Dear colleague,

If you give me the first few dipole oscillator strength sums of a molecule, I can enclose its polarisability at every imaginary frequency between two rational functions. Below I derive these bounds, reduce them to a two-sided form that needs three sums, carry them over to the dispersion coefficient $C_6$, and evaluate them for a model spectrum with the electron number of N₂.

## Premises and conventions

I use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Energies and frequencies are then in hartree ($E_h$), polarisabilities in $a_0^3$, with $a_0$ the bohr, and $C_6$ in $E_h a_0^6$. My premises are these:

1. The molecule has $N$ electrons and clamped nuclei. Its Hamiltonian is nonrelativistic, $H=-\tfrac12\sum_i\nabla_i^2+V$, where $V$ is a function of the electron positions.
2. It is in a nondegenerate ground state $|0\rangle$ of energy $E_0$. The excited states $|k\rangle$ that the dipole operator connects with it have excitation energies $\omega_k=E_k-E_0\ge\omega_{\min}>0$. A sum over $k$ runs over these states and includes the integral over the continuum.
3. A uniform electric field couples to the electronic dipole $\mathbf d=-\sum_i\mathbf r_i$, and the response is taken to first order in the field. By $\alpha$ I mean the orientational average, one third of the trace of the polarisability tensor.

A field of frequency $\omega$ varies as $e^{-i\omega t}$. The imaginary frequency $\omega=i\xi$, with $\xi>0$, thus describes a field that grows as $e^{\xi t}$, and the static case is the limit $\xi\to0$.

## The polarisability as a sum of positive terms

Apply the field $\mathcal E(t)=\mathcal E_0e^{\xi t}$ along the Cartesian axis $\sigma$, so that the perturbation is $-d_\sigma\mathcal E(t)$. To first order the component of the state along $|0\rangle$ changes by a phase, which drops out of expectation values. I therefore write the state as $e^{-iE_0t}\left(|0\rangle+\sum_k a_k|k\rangle\right)$, and the Schrödinger equation gives

$$i\dot a_k=\omega_k a_k-\langle k|d_\sigma|0\rangle\,\mathcal E(t).$$

The solution that vanishes in the remote past is

$$a_k=\frac{\langle k|d_\sigma|0\rangle\,\mathcal E(t)}{\omega_k-i\xi}.$$

The induced dipole along the field is $2\,\mathrm{Re}\sum_k\langle0|d_\sigma|k\rangle a_k$. Dividing it by the field gives the diagonal element

$$\alpha_{\sigma\sigma}(i\xi)=\sum_k\frac{2\omega_k\,|\langle k|d_\sigma|0\rangle|^2}{\omega_k^2+\xi^2},$$

and averaging over the three axes gives

$$\alpha(i\xi)=\sum_k\frac{f_k}{\omega_k^2+\xi^2},\qquad f_k=\frac23\,\omega_k\sum_\sigma|\langle k|d_\sigma|0\rangle|^2 .\tag{1}$$

The oscillator strengths $f_k$ are non-negative because the molecule starts in its ground state. I define their sums by

$$S(\nu)=\sum_k f_k\,\omega_k^{\nu}.$$

To find $S(0)$, note that $V$ commutes with $d_\sigma$, while the kinetic energy of each electron contributes one unit to the double commutator, so that $[d_\sigma,[H,d_\sigma]]=N$. Taking the ground-state expectation value and inserting the complete set of eigenstates turns this into $2\sum_k\omega_k|\langle k|d_\sigma|0\rangle|^2=N$. The average over axes is the Thomas–Reiche–Kuhn sum rule,

$$S(0)=N.\tag{2}$$

Together with premise 2 it gives $S(-2j)\le N\omega_{\min}^{-2j}$ for $j=0,1,2,\dots$, so every sum that I shall use is finite.

## The Stieltjes form

By a Stieltjes function I mean a function

$$G(z)=\int\frac{d\mu(u)}{1+zu},\tag{3}$$

where $d\mu$ is a positive measure on $u\ge0$ with finite moments $\mu_j=\int u^j\,d\mu$. Its expansion $\sum_j\mu_j(-z)^j$ is called a Stieltjes series.

Now put

$$z=\xi^2,\qquad u_k=\omega_k^{-2},\qquad u_*=\omega_{\min}^{-2},\qquad s_j=S(-2j)=\sum_kf_ku_k^j,$$

so that every $u_k$ lies in the interval $(0,u_*]$. For $m=0,1,2$ define

$$A_m(z)=\sum_k\frac{f_k\,u_k^m}{1+zu_k}.\tag{4}$$

Each $A_m$ has the form (3), with a measure that places the weight $f_ku_k^m$ at the point $u_k$. Its moments are $\mu_j=s_{m+j}$. Dividing the numerator and denominator of each term in (1) by $\omega_k^2$ shows that $\alpha(i\xi)=A_1(z)$. **The polarisability is therefore a Stieltjes function of $\xi^2$.**

For $|z|u_*<1$ the geometric series for $1/(1+zu_k)$ converges uniformly in $k$ and can be summed term by term. This gives the Cauchy series

$$\alpha(i\xi)=S(-2)-\xi^2S(-4)+\xi^4S(-6)-\cdots,\qquad \xi<\omega_{\min},\tag{5}$$

whose coefficients $S(-2),S(-4),\dots$ are the Cauchy moments. Replacing $\xi^2$ by $-\omega^2$ makes all the signs positive. You can thus read $S(-2)$ and $S(-4)$ as the intercept and the initial slope of the electronic polarisability plotted against $\omega^2$ at real frequencies.

The identity $1/(1+zu)=1-zu/(1+zu)$ links neighbouring members of the family (4) through $A_m=s_m-zA_{m+1}$. Taking $m=1$ and $m=0$, I obtain two further expressions for the polarisability:

$$\alpha(i\xi)=A_1(z)=s_1-zA_2(z)=\frac{s_0-A_0(z)}{z}.\tag{6}$$

Here $A_1$ enters with a plus sign, and $A_2$ and $A_0$ with a minus sign. One lower bound valid for any Stieltjes function will consequently give one lower and two upper bounds on $\alpha$.

## A lower bound on a Stieltjes function

Let $d\mu$ be any of the three measures, and fix an integer $n\ge1$. I suppose that more than $n$ distinct excitation energies carry oscillator strength; a spectrum with a continuum meets this condition for every $n$. A nonzero polynomial of degree at most $n$ then cannot vanish at all the points that carry weight, so its square has a positive integral.

**Step 1: an orthogonal polynomial.** I seek a polynomial $p_n(u)=u^n+\cdots$ that satisfies

$$\int u^j\,p_n(u)\,d\mu=0,\qquad j=0,\dots,n-1.\tag{7}$$

These are $n$ linear equations for its $n$ lower coefficients. Their matrix has the elements $\mu_{i+j}$, and its quadratic form is the integral of the square of a polynomial of degree below $n$. The matrix is therefore positive definite, and $p_n$ is uniquely fixed by $\mu_0,\dots,\mu_{2n-1}$.

**Step 2: its zeros.** Suppose that $p_n$ changed sign at fewer than $n$ points of $(0,u_*)$. Multiply it by the product of the factors $u-v$, one for each such point $v$. The result keeps one sign on the interval and has at most $n$ distinct zeros, so its integral is nonzero. But the multiplier has degree below $n$, so by (7) the integral is zero. This contradiction shows that $p_n$ has $n$ simple zeros $v_1,\dots,v_n$, all inside $(0,u_*)$.

**Step 3: a quadrature rule.** Let $\ell_i(u)$ be the polynomial of degree $n-1$ that equals one at $v_i$ and vanishes at the other zeros. Dividing any polynomial $g$ of degree at most $2n-1$ by $p_n$ gives

$$g(u)=p_n(u)\,r(u)+\sum_{i=1}^n g(v_i)\,\ell_i(u),$$

with a quotient $r$ of degree below $n$. The first term integrates to zero by (7), which leaves the Gauss rule

$$\int g\,d\mu=\sum_{i=1}^n w_i\,g(v_i),\qquad w_i=\int\ell_i\,d\mu .\tag{8}$$

The choice $g=\ell_i^2$ shows that $w_i=\int\ell_i^2\,d\mu>0$. The choice $g=1$ shows that $\sum_iw_i=\mu_0$.

**Step 4: the remainder.** For $z>0$ define

$$Q_n(z)=\prod_{i=1}^n(1+zv_i),\qquad q_n(u)=\frac{p_n(u)}{p_n(-1/z)}=\frac{(-z)^n\,p_n(u)}{Q_n(z)}.$$

Since $q_n=1$ at $u=-1/z$, the polynomial $1-q_n^2$ is divisible by $1+zu$. Hence

$$g(u)=\frac{1-q_n(u)^2}{1+zu}$$

is a polynomial in $u$ of degree $2n-1$, and rule (8) applies to it. At the zeros of $p_n$ it takes the values $1/(1+zv_i)$. Inserting it in (8) and rearranging, I find

$$G(z)=\sum_{i=1}^n\frac{w_i}{1+zv_i}+R_n(z),\qquad R_n(z)=\frac{z^{2n}}{Q_n(z)^2}\int\frac{p_n(u)^2}{1+zu}\,d\mu .\tag{9}$$

Every factor in $R_n$ is positive for $z>0$. The $n$-term sum in (9) therefore lies below $G$ on the whole positive axis.

**Step 5: identification as a Padé approximant.** The $[J/K]$ Padé approximant of $G$ is a ratio of polynomials in $z$, with numerator of degree at most $J$ and denominator of degree at most $K$. The denominator equals one at $z=0$, and the Taylor series of the ratio agrees with that of $G$ through $z^{J+K}$. There is at most one such function: the difference of two of them has a numerator of degree at most $J+K$ that vanishes to order $z^{J+K+1}$, and is therefore zero.

Over the common denominator $Q_n$, the sum in (9) has a numerator of degree at most $n-1$. It differs from $G$ by $R_n$, which is of order $z^{2n}$. The sum is thus the $[n-1/n]$ approximant. Writing $P_{m,n}$ for this approximant to $A_m$, I have shown that

$$P_{m,n}(z)\le A_m(z)\qquad\text{for } z\ge0,\tag{10}$$

where $P_{m,n}$ is built from $s_m,\dots,s_{m+2n-1}$.

## The bounds on the polarisability

Insert (10) in each of the three expressions (6), and define

$$L_n=P_{1,n},\qquad U_n=s_1-zP_{2,n},\qquad T_n=\frac{s_0-P_{0,n}}{z}.$$

The result, for every $\xi\ge0$, is

$$\boxed{L_n\le\alpha(i\xi)\le U_n,\qquad \alpha(i\xi)\le T_n}\tag{11}$$

with $T_n$ taken as its limit at $\xi=0$.

The lower bound $L_n$ is the $[n-1/n]$ approximant to the Cauchy series (5). It needs the $2n$ moments $S(-2),\dots,S(-4n)$.

The upper bound $U_n$ is a ratio of polynomials of degree at most $n$. It exceeds $\alpha$ by $zR_n$, with $R_n$ taken for $m=2$, and this excess is of order $z^{2n+1}$. Hence $U_n$ is the $[n/n]$ approximant to (5), and it needs one further moment, $S(-4n-2)$. As $z\to\infty$, (9) shows that the excess tends to $\int p_n^2\,u^{-1}d\mu\big/\prod_iv_i^2$. So $U_n$ tends to a positive constant, whereas $\alpha$ tends to zero.

The second upper bound $T_n$ needs $S(0),\dots,S(-4n+2)$. Since the weights for $m=0$ add up to $s_0$, it can be written with the nodes and weights of that measure as

$$T_n=\sum_{i=1}^n\frac{w_iv_i}{1+zv_i}.\tag{12}$$

It exceeds $\alpha$ by $R_n/z$, so it reproduces the first $2n-1$ terms of (5). Equation (12) also gives $zT_n\to N$ as $z\to\infty$, and by (1) and (2) this is the limit of $z\alpha$. Thus $T_n$ is a two-point approximant, matched to $\alpha$ at both ends of the frequency axis.

## Why further sums tighten the bounds

Let $q$ be any polynomial of degree at most $n$ with $q(-1/z)=1$. The difference $q-q_n$ vanishes at $u=-1/z$, so $q=q_n+(1+zu)\,r$ with $r$ of degree below $n$. When I square this and divide by $1+zu$, the cross term $2q_nr$ integrates to zero by (7). What remains is

$$\int\frac{q^2}{1+zu}\,d\mu=R_n+\int(1+zu)\,r^2\,d\mu\ \ge R_n .\tag{13}$$

So $R_n$ is the minimum of the left side over all such $q$. Raising $n$ enlarges the set of admissible polynomials and cannot raise the minimum. It follows that $L_{n+1}\ge L_n$, $U_{n+1}\le U_n$ and $T_{n+1}\le T_n$.

For an explicit limit on the remainder I choose $q=[z(u_*-2u)/(2+zu_*)]^n$, which equals one at $u=-1/z$. On the interval of the measure $|u_*-2u|\le u_*$ and $1+zu\ge1$, so (13) gives

$$R_n\le\mu_0\left(\frac{\xi^2}{\xi^2+2\omega_{\min}^2}\right)^{2n}.\tag{14}$$

The ratio in parentheses is below one. For a spectrum with a continuum, all three sequences therefore converge to $\alpha(i\xi)$ at every finite $\xi$, including frequencies at which the Cauchy series diverges.

## The simplest two-sided form

For $n=1$, condition (7) gives $p_1=u-\mu_1/\mu_0$. The single node is $v_1=\mu_1/\mu_0$ and its weight is $w_1=\mu_0$, so that

$$P_{m,1}=\frac{s_m}{1+z\,s_{m+1}/s_m}.$$

Taking $m=1$ gives $L_1$, and using the node and weight for $m=0$ in (12) gives $T_1$:

$$\boxed{\frac{S(-2)}{1+\xi^2S(-4)/S(-2)}\le\alpha(i\xi)\le\frac{S(-2)}{1+\xi^2S(-2)/S(0)}}\tag{15}$$

By (9), both inequalities are strict for $\xi>0$ if at least two distinct energies carry strength. If a single energy carries all of it, substitution in (1) shows that both become equalities. The upper member of (15) rests on the sum rule (2); the corresponding bound from Cauchy moments alone is the $[1/1]$ approximant

$$U_1=S(-2)-\frac{\xi^2S(-4)}{1+\xi^2S(-6)/S(-4)}.$$

Each outer member of (15) has the single-oscillator form $S(-2)/(1+\xi^2/\Omega^2)$, with the respective frequencies

$$\Omega_L=\sqrt{\frac{S(-2)}{S(-4)}},\qquad \Omega_T=\sqrt{\frac{S(0)}{S(-2)}}.$$

The Cauchy–Schwarz inequality $\left(\sum_kf_ku_k\right)^2\le\sum_kf_k\sum_kf_ku_k^2$ gives

$$\kappa=\frac{\Omega_T^2}{\Omega_L^2}=\frac{S(0)\,S(-4)}{S(-2)^2}\ge1 .$$

A set of sums with $\kappa<1$ is therefore incompatible with the premises. The ratio $T_1/L_1=(1+z/\Omega_L^2)/(1+z/\Omega_T^2)$ runs monotonically from one at $\xi=0$ to $\kappa$ at infinite frequency, so $\kappa$ tells you the greatest relative width of the enclosure.

You can also carry intervals for the sums through (15). The lower bound $L_1=s_1^2/(s_1+zs_2)$ increases with $s_1$ and decreases with $s_2$, and the upper bound $T_1=1/(s_1^{-1}+z/N)$ increases with $s_1$. The enclosure thus stays valid if you put your smallest $S(-2)$ and largest $S(-4)$ on the left, and your largest $S(-2)$ on the right.

## The dispersion coefficient

Take two identical molecules at a distance $D$ large enough for their overlap to be omitted. Treat their unretarded dipole–dipole interaction in second order, and average over their orientations independently. Under these conditions the dispersion energy is $-C_6/D^6$, with the Casimir–Polder formula

$$C_6=\frac3\pi\int_0^\infty\alpha(i\xi)^2\,d\xi .\tag{16}$$

Since $0<L_n\le\alpha\le T_n$, squaring and integrating preserves the order, and $L_n$ and $T_n$ give lower and upper bounds on $C_6$. The integral with $U_n$ diverges, because $U_n$ tends to a positive constant.

By (9) and (12), both $L_n$ and $T_n$ have the form $\sum_i\alpha_i/(1+\xi^2/\Omega_i^2)$, with $\Omega_i=v_i^{-1/2}$. The amplitudes are $\alpha_i=w_i$ for $L_n$ and $\alpha_i=w_iv_i$ for $T_n$, each with its own measure. Partial fractions give

$$\int_0^\infty\frac{d\xi}{(1+\xi^2/\Omega_i^2)(1+\xi^2/\Omega_j^2)}=\frac\pi2\,\frac{\Omega_i\Omega_j}{\Omega_i+\Omega_j},$$

which extends to $\Omega_i=\Omega_j$ by continuity. Each bound on $C_6$ is then the finite sum

$$\frac32\sum_{i,j}\alpha_i\alpha_j\,\frac{\Omega_i\Omega_j}{\Omega_i+\Omega_j}.\tag{17}$$

For $n=1$ this yields

$$\frac34\,S(-2)^2\,\Omega_L\le C_6\le\frac34\,S(-2)^2\,\Omega_T,\tag{18}$$

and the two ends differ by the factor $\sqrt\kappa$.

## A model spectrum for N₂

I take the electron number of N₂, $N$ = 14, and distribute that total strength over an assumed spectrum of three parts. The numbers that follow belong to this model and are not data on real nitrogen.

- A low line has an assumed strength $f_a$ = 1 at an assumed energy $\omega_a$ = 0.5 hartree.
- A high line, standing for the core electrons, has an assumed strength $f_b$ = 4 at an assumed energy $\omega_b$ = 15 hartree.
- A continuum begins at an assumed threshold $\omega_c$ = 0.6 hartree and has the assumed density $df/d\omega=f_c\,\omega_c/\omega^2$. Its total strength is $f_c$, which the sum rule fixes as $f_c=N-f_a-f_b$ = 9.

This spectrum is non-negative, has the gap $\omega_{\min}=\omega_a$ and satisfies (2), so the derivation from (3) onward applies to it. Integrating over the continuum gives the sums

$$S(-2j)=\frac{f_a}{\omega_a^{2j}}+\frac{f_b}{\omega_b^{2j}}+\frac{f_c}{(2j+1)\,\omega_c^{2j}},$$

whose values in atomic units are:

| $S(0)$ | $S(-2)$ | $S(-4)$ | $S(-6)$ | $S(-8)$ | $S(-10)$ |
|---|---|---|---|---|---|
| 14 | 12.351 | 29.889 | 91.557 | 315.54 | 1159.3 |

With $1/[\omega^2(\omega^2+\xi^2)]=\xi^{-2}[\omega^{-2}-(\omega^2+\xi^2)^{-1}]$, equation (1) gives the function to be enclosed:

$$\alpha(i\xi)=\frac{f_a}{\omega_a^2+\xi^2}+\frac{f_b}{\omega_b^2+\xi^2}+\frac{f_c}{\xi^2}\left(1-\frac{\omega_c}{\xi}\arctan\frac{\xi}{\omega_c}\right).\tag{19}$$

The two frequencies in the simplest form are $\Omega_L$ = 0.643 hartree and $\Omega_T$ = 1.06 hartree, and $\kappa$ = 2.74.

For the next order I write $p_2=u^2-\beta u+\gamma$ and solve the two equations (7), with $\mu_j=s_{m+j}$:

$$\beta=\frac{\mu_0\mu_3-\mu_1\mu_2}{\mu_0\mu_2-\mu_1^2},\qquad \gamma=\frac{\mu_1\mu_3-\mu_2^2}{\mu_0\mu_2-\mu_1^2}.$$

The denominator is $Q_2=1+\beta z+\gamma z^2$, and matching the first two Taylor coefficients fixes the numerator:

$$P_{m,2}=\frac{\mu_0+(\beta\mu_0-\mu_1)\,z}{1+\beta z+\gamma z^2}.$$

The choices $m=1$, $2$ and $0$ give $L_2$, $U_2$ and $T_2$ respectively. The table compares the bounds with (19), with $\xi$ in hartree and all other entries in $a_0^3$.

| $\xi$ | $L_1$ | $L_2$ | $\alpha(i\xi)$ | $T_2$ | $T_1$ | $U_2$ | $U_1$ |
|---|---|---|---|---|---|---|---|
| 0.4 | 8.9037 | 9.0909 | 9.0941 | 9.1294 | 10.8233 | 9.0946 | 9.1418 |
| 1 | 3.6115 | 4.1573 | 4.2537 | 4.6672 | 6.5620 | 4.3193 | 4.9952 |
| 2 | 1.1565 | 1.4724 | 1.6392 | 2.1491 | 2.7272 | 1.9575 | 3.3301 |
| 4 | 0.3110 | 0.4134 | 0.5207 | 0.7465 | 0.8171 | 1.0948 | 2.7889 |

In every row you find $L_1<L_2<\alpha<T_2<T_1$ and $\alpha<U_2<U_1$. In the last three rows $\xi>\omega_a$, and the Cauchy series diverges there, because its terms have a modulus of at least $f_a\omega_a^{-2}(\xi/\omega_a)^{2j}$. Of the second-order upper bounds, $U_2$ is the closer in the first row and $T_2$ in the last. Since both are valid, you may take the smaller at each frequency.

The ratio of each of the bounds $L_1$, $L_2$, $T_1$ and $T_2$ to the model polarisability (19) is plotted against $\xi$, with a mark at $\omega_a$ = 0.5 hartree, beyond which the Cauchy series diverges. You can see that all four ratios approach one at low frequency and that the second-order pair lies inside the first-order pair throughout. At high frequency the sum rule (2) brings both upper bounds back to $\alpha$, whereas the ratios for the lower bounds level off below one, that for $L_1$ at $1/\kappa$ = 0.365.

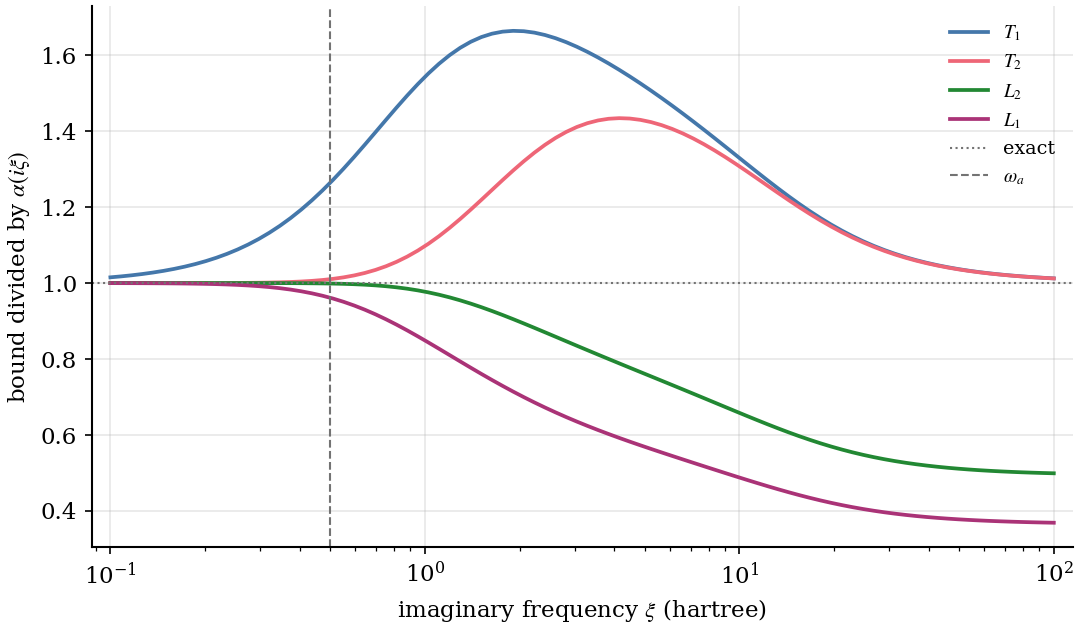

Inserting (19) in (16) gives the model the coefficient $C_6$ = 81.0 $E_ha_0^6$. The three sums $S(0)$, $S(-2)$ and $S(-4)$ place it, through (18), between 73.5 and 121.8 $E_ha_0^6$. If you add $S(-6)$ and $S(-8)$, formula (17) with $L_2$ and $T_2$ places it between 79.4 and 87.4 $E_ha_0^6$, an interval narrower by a factor of 6.1.